# The semicircle inside a complex amplitude

An electron crosses from a ferromagnet, with majority spins along $+x$, into a nonmagnetic metal. In a model interface with barrier $w_0$ and weak spin-orbit field $b$ along $y$, the flipped amplitude, relative to the unflipped one, is $-ibG$, where

$$G=\frac{1}{a+iw_0},\qquad a=q+k'.$$

Here $q$ and $k'$ are the normal wavenumbers in the metal and, for the *opposite* spin, in the magnet. To first order in $b$, $2b\,\mathrm{Re}\,G$ is the size of the tilt along $z$, and $-2b\,\mathrm{Im}\,G$ the tilt towards $-y$.

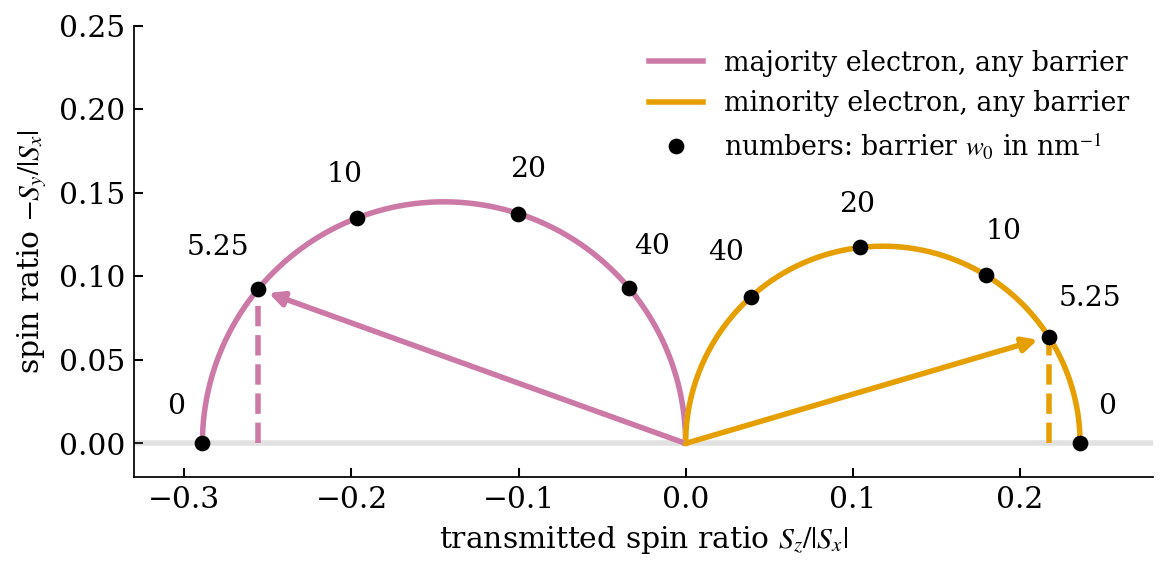

## Reading the arc

Let an arrow rise at angle $\varphi$ from the horizontal axis. Then $\tan\varphi=w_0/a$, and its length is $(2b/a)\cos\varphi$: a circle through the origin. A higher barrier swings the tilt from $z$ towards $-y$ while shortening it.

The arc also measures $a$. The pink point marked 10 lies about 0.20 across and 0.135 up, so

$$a\approx10\times\frac{0.20}{0.135}\approx15\ \mathrm{nm^{-1}}.$$

At the crown $\varphi=45^\circ$, hence $w_0=a$; check where 15 would fall among the pink labels. Now find the orange crown. Its barrier is higher and its arc smaller, because a minority electron's $k'$ is the larger, majority wavenumber.